# How to read an X-ray energy off a flash of light

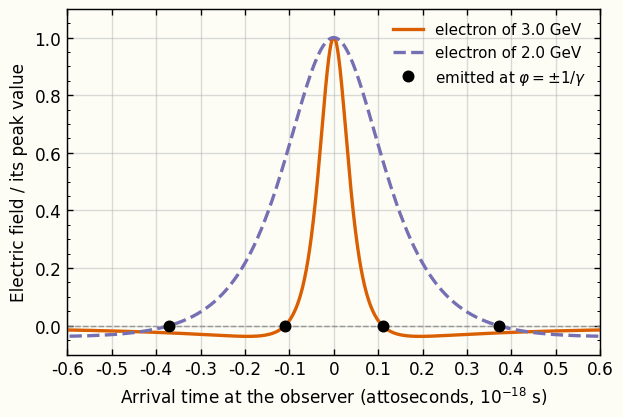

An electron on a circle of 10 m radius sweeps its light past you like a lighthouse beam. The curves show the calculated electric field of one such flash, seen from the plane of the circle.

Find the black dot where the solid curve falls through zero, right of the peak. The electron took about 5.7 picoseconds to travel the stretch of its path that produced this half of the central pulse. It reaches you in the far shorter time marked by the dot, because the electron chases its own light at almost the same speed, so the later light starts only slightly behind the earlier light.

The shorter a flash, the higher the frequencies it contains, and higher frequency means more energetic photons. Here the conversion is simple: divide 0.66 by the dot's time in attoseconds, and you have an energy in thousands of electronvolts. The solid curve gives about 6, which is X-ray light. Photons above this energy carry half of all the energy radiated, though they are only about 9% of the photons.

Now do the same for the dashed curve. The electron has two thirds of the energy, but your answer should drop to about $(2/3)^3 \approx 0.30$ of the first.